# Counting states around a defect in a gapped crystal

**Student:** A defect takes states out of the bands and puts levels into the gap. Why should a band lose a whole number of states? It is a continuum, so why not a fraction of one?

**Lecturer:** Let me fix the premises first.

1. Electrons are independent, spin–orbit coupling is left out, and all states are counted per spin unless I say otherwise.
2. The perfect crystal has a Hermitian Hamiltonian $H_0$ with finitely many orthonormal orbitals per cell. Its Bloch matrix is continuous in $\mathbf k$, and gaps separate its groups of bands.
3. The defect adds a Hermitian $V$ with finite elements, nonzero on $m$ orbitals and zero elsewhere. So $H=H_0+V$.

Write $G_0(z)=(z-H_0)^{-1}$ and begin with a finite crystal under periodic boundary conditions. Since

$$z-H=(z-H_0)\,[1-G_0(z)V],$$

taking determinants gives

$$D(z)\equiv\det[1-G_0(z)V]=\frac{\det(z-H)}{\det(z-H_0)}=\frac{\prod_i(z-E_i)}{\prod_i(z-E_i^0)} .$$

The zeros of $D$ are the new energies and its poles are the old ones. An energy common to both lists cancels.

**Student:** That is a determinant as large as the crystal. What becomes of it when the crystal grows?

**Lecturer:** Let $P$ project on the $m$ defect orbitals, so $V=PVP$. The identity $\det(1-AB)=\det(1-BA)$, with $A=G_0P$ and $B=VP$, followed by the same identity inside the $m$-dimensional space, gives

$$D(z)=\det{}_P[1-PG_0(z)P\,V].$$

This is an $m\times m$ determinant. The elements of $PG_0P$ are averages over the Brillouin zone, and away from the spectrum of $H_0$ they converge as the crystal grows.

## Why the count is an integer

**Lecturer:** Draw a closed contour $C$, counterclockwise and symmetric about the real axis. Let it cross the axis at $E_1<E_2$, both in gaps and neither an energy of $H$. The argument principle says

$$\Delta N(E_1,E_2)=\frac{1}{2\pi i}\oint_C\frac{D'(z)}{D(z)}\,dz=\text{zeros}-\text{poles inside }C .$$

This is the number of states of $H$ minus the number of states of $H_0$ between $E_1$ and $E_2$.

**Student:** For a finite crystal that is plain counting. My objection was about the continuum.

**Lecturer:** Then take the limit on $C$. The contour keeps a finite distance from the spectrum of $H_0$, so $D$ and $D'$ converge uniformly there. The limiting $D$ has no zero on $C$: off the axis because $H$ is Hermitian, and at the two crossings by our choice. The integrals therefore converge. A convergent sequence of integers is constant from some size onward, so its limit is an integer.

**Student:** Where is the change in the density of states in this?

**Lecturer:** Differentiate the logarithm of $D$:

$$\frac{D'(z)}{D(z)}=\mathrm{Tr}\,[G(z)-G_0(z)],\qquad G(z)=(z-H)^{-1}.$$

The density of states is $-\mathrm{Im}\,\mathrm{Tr}\,G(E+i0)/\pi$. With $\varphi(E)=\arg D(E+i0)$, followed continuously, the change is

$$\Delta n(E)=-\frac1\pi\frac{d\varphi}{dE},\qquad \Delta N(E_1,E_2)=\frac{\varphi(E_1)-\varphi(E_2)}{\pi}.$$

Because $D(z^*)=D(z)^*$, the determinant is real in a gap. Both phases are then multiples of $\pi$, which shows the integer a second time.

**Student:** Must the crystal be three-dimensional? The density of states at a band edge depends on dimension.

**Lecturer:** The contour crosses inside gaps, so no step used the form of the edge. Any weight sitting exactly at an edge is counted with its band group.

## The sum over all energies

**Lecturer:** Now let $C$ be a large circle around both spectra. There $G_0(z)\to1/z$, hence $D(z)\to1$, and its phase does not wind. So

$$\int_{-\infty}^{\infty}\Delta n(E)\,dE=0 .$$

**Student:** A vacancy surely has fewer states than the perfect crystal.

**Lecturer:** It does, because a vacancy deletes orbitals, which no finite $V$ can do. Let $R$ be the set of $r$ deleted orbitals and $H_r$ the matrix that remains. Jacobi's identity for a block of an inverse matrix gives

$$D_r(z)\equiv\frac{\det(z-H_r)}{\det(z-H_0)}=\det{}_R\,G_0(z).$$

At large $|z|$ this tends to $z^{-r}$, whose phase winds by $-2\pi r$ around the circle. The total is therefore $-r$. A finite $V$ on the remaining orbitals adds zero to it. Since $D_r$ is also real in gaps, each band group again changes by an integer.

## Which integer?

**Student:** So far you know that the integers add up to $0$ or $-r$. That does not tell me how many states the valence band loses.

**Lecturer:** Correct, and we need the Green function in the gap for that. Suppose symmetry splits the problem into channels, each with one defect orbital $|s\rangle$ and a perturbation $U|s\rangle\langle s|$. In one channel

$$D(E)=1-U g(E),\qquad g(E)=\langle s|G_0(E)|s\rangle=\sum_k\frac{|\langle s|k\rangle|^2}{E-E_k^0}.$$

States with no weight on $|s\rangle$ do not move. In a degenerate set one combination couples and the rest drop out. Between two neighbouring coupled levels $g$ falls steadily from $+\infty$ to $-\infty$, because

$$g'(E)=-\sum_k\frac{|\langle s|k\rangle|^2}{(E-E_k^0)^2}<0 .$$

Take $U<0$. The new energies solve $g=1/U$. There is one solution between each pair of neighbours, one below the lowest level, and none above the highest. Each new level thus lies below its old partner and above the next lower old level. If $\Delta N_<(E)$ is the change in the number of states below a gap energy $E$, it follows that $\Delta N_<(E)$ is $0$ or $1$.

**Student:** And what decides between them?

**Lecturer:** The sign of $D$. In the product formula, factors from levels below $E$ are positive and factors from levels above are negative. The sign is $(-1)^{\Delta N_>}$, and $\Delta N_>=-\Delta N_<$ because the total is zero. So

$$\Delta N_<(E)=\tfrac12\,[1-\mathrm{sgn}\,D(E)]\qquad(U<0).$$

For a deleted orbital the new energies are the zeros of $g$, one between each pair of neighbours. Just above the last coupled level below the gap, $g$ is positive and the next zero is still ahead. Therefore

$$\Delta N_<(E)=-1\ \text{ if } g(E)>0,\qquad \Delta N_<(E)=0\ \text{ if } g(E)<0 .$$

**Student:** Show me the deletion rule on something I can check by hand.

**Lecturer:** Take two orbitals at energy zero with coupling $-b$, where $b>0$. The levels are $\pm b$, and $g(E)=E/(E^2-b^2)$ on either orbital. Delete one orbital and the other stays at zero. For $-b<E<0$ we have $g>0$, and the count below $E$ has gone from one to none. For $0<E<b$ we have $g<0$, and the count is one before and after. The change is $-1$ at the lower level, $+1$ in the gap and $-1$ at the upper level.

## From states to electrons

**Student:** I still want the occupation of the gap level.

**Lecturer:** Let the perfect crystal have $N_v$ valence states per spin, all filled, and an empty conduction band. Let the defect atoms bring $\Delta Z$ more valence electrons than the atoms they replace, and let the defect have charge $q$ in units of the positive elementary charge. The electron number is $2N_v+\Delta Z-q$. Below the gap there are now $2(N_v+\Delta N_v)$ places, where $\Delta N_v$ is $\Delta N_<$ at the valence band top. Fill them first. What remains for the gap levels is

$$n=\Delta Z-q-2\,\Delta N_v ,$$

provided that $n$ is neither negative nor larger than twice the number of gap levels.

**Student:** Try the silicon vacancy.

**Lecturer:** Four orbitals go, one $s$ and three $p$. At a site of symmetry $T_d$ they belong to $a_1$ and $t_2$. Take as premises that $g_p$ changes from positive to negative across the gap, and that $g_s$ is negative throughout it. Each $p$ channel then gives $-1$, $+1$, $-1$ for valence, gap and conduction. The $s$ channel gives $0$, $0$, $-1$. The sums per spin are $-3$, $+3$ and $-4$, with total $-4$ as required. With $\Delta Z=-4$ and $q=0$,

$$n=-4+6=2 ,$$

so the neutral vacancy is $t_2^2$.

**Student:** So the integers came from the signs of $g$, and the sum rule checks them?

**Lecturer:** Yes. They are also stable. If $V$ changes continuously, $\Delta N_<(E)$ at a fixed gap energy can change when $D(E)$ passes through zero, that is, when a level crosses $E$. Otherwise it stays put.

## The arsenic antisite in GaAs

**Student:** Now a case with numbers. Put arsenic on a gallium site.

**Lecturer:** No orbital is deleted, so the total must be zero. Counting five valence electrons for As and three for Ga gives $\Delta Z=2$. The site has symmetry $T_d$, and I let $V$ shift the site's $s$ orbital by $U_s$ and its three $p$ orbitals by $U_p$. Then $D=D_sD_p^3$.

For the gap I take the compiled fundamental value $E_g=$ 1.42 eV (300 K; Wing 2021). The rest is a model with assumed parameters. Put the valence band top at $E=0$ and give both bands the half-width $a=$ 5 eV. In each channel, a semi-infinite chain centred at $-a$ represents the valence band and one centred at $E_g+a$ the conduction band. Neighbours in a chain couple by $a/2$. The defect orbital is

$$|s\rangle=\sqrt{w}\,|v_1\rangle+\sqrt{1-w}\,|c_1\rangle ,$$

where $v_1$ and $c_1$ are the end orbitals. The assumed valence weights are $w_s=$ 0.3 and $w_p=$ 0.6, and the assumed shifts are $U_s=$ −8 eV and $U_p=$ −2 eV.

**Student:** A chain with an end is not periodic. Does your derivation still apply?

**Lecturer:** Periodicity served to make $PG_0P$ converge with size. Here it converges too, because outside the bands the influence of a chain's far end falls off geometrically with its length.

For the end orbital, let $F(y)/a$ be the Green function at distance $ya$ from the band centre. Adding one orbital to the end reproduces the chain, so

$$F=\frac{1}{y-F/4}\quad\Rightarrow\quad F(y)=2\left[y-\mathrm{sgn}(y)\sqrt{y^2-1}\right],\quad |y|\ge1 ,$$

where the root that vanishes at large $|y|$ has been taken. Each channel has

$$D(E)=1-\frac{U}{a}\left[wF\!\left(\frac{E+a}{a}\right)+(1-w)F\!\left(\frac{E-E_g-a}{a}\right)\right].$$

Its values at three band edges are:

| Channel | $E=-2a$ | $E=0$ | $E=E_g$ |
|---|---|---|---|
| $a_1$ ($s$) | −0.309 | 0.888 | −0.781 |
| $t_2$ ($p$) | 0.470 | 1.33 | 0.910 |

**Student:** The first entry for $a_1$ is negative. Is there a state below the valence band?

**Lecturer:** There is. The sign rule gives $\Delta N_<=1$ at the valence band bottom, $0$ at its top and $1$ at the conduction band bottom. Differences between successive edges give the $a_1$ column below. For $t_2$ all three signs are positive. Since $D$ falls steadily within each gap when $U<0$, no $t_2$ level lies in the gap or below the bands.

| Region | $a_1$ | $t_2$, all three partners |
|---|---|---|
| below the valence band | $+1$ | $0$ |
| valence band | $-1$ | $0$ |
| gap | $+1$ | $0$ |
| conduction band | $-1$ | $0$ |
| total | $0$ | $0$ |

**Student:** You inferred the $-1$ of the valence continuum from its edges. Can the continuum itself confirm it?

**Lecturer:** Inside a band, $F(y+i0)=2[y-i\sqrt{1-y^2}]$. Integrating $-\varphi'(E)/\pi$ for the $a_1$ channel gives $-1$ over the valence band and $-1$ over the conduction band. A finite model agrees. Cut both $a_1$ chains to 40 orbitals and diagonalise: one level lies below the valence band, 39 lie in it, one is in the gap, and 39 are in the conduction band.

**Student:** Where is the gap level, and who sits in it?

**Lecturer:** Solving $D_s(E)=0$ in the gap puts it 1.03 eV above the valence band top, or 0.393 eV below the conduction band. That energy belongs to the model, since it rests on the assumed weights, widths and shifts.

Across the gap the $a_1$ determinant falls through zero, whereas that of one $t_2$ partner also falls but stays positive. The plot shows both from the valence band top to the conduction band bottom, with $a=$ 5 eV, $w_s=$ 0.3, $w_p=$ 0.6, $U_s=$ −8 eV and $U_p=$ −2 eV held fixed. The single crossing is the $a_1$ level at 1.03 eV.

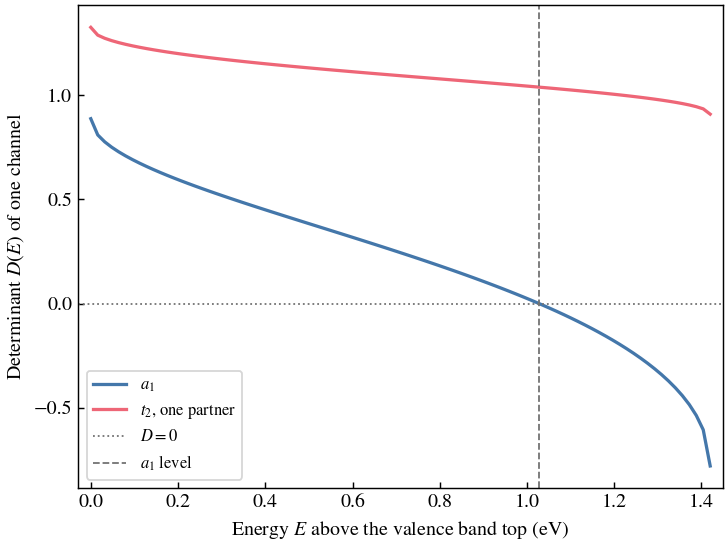

For the occupation, the state below the valence band compensates the one lost from it, so $\Delta N_v=1-1=0$. Hence

$$n=2-q .$$

The neutral antisite in this model has two electrons in its gap level, $a_1^2$. With the same signs of $D$ at the edges, charge $+1$ leaves one electron there and charge $+2$ leaves none.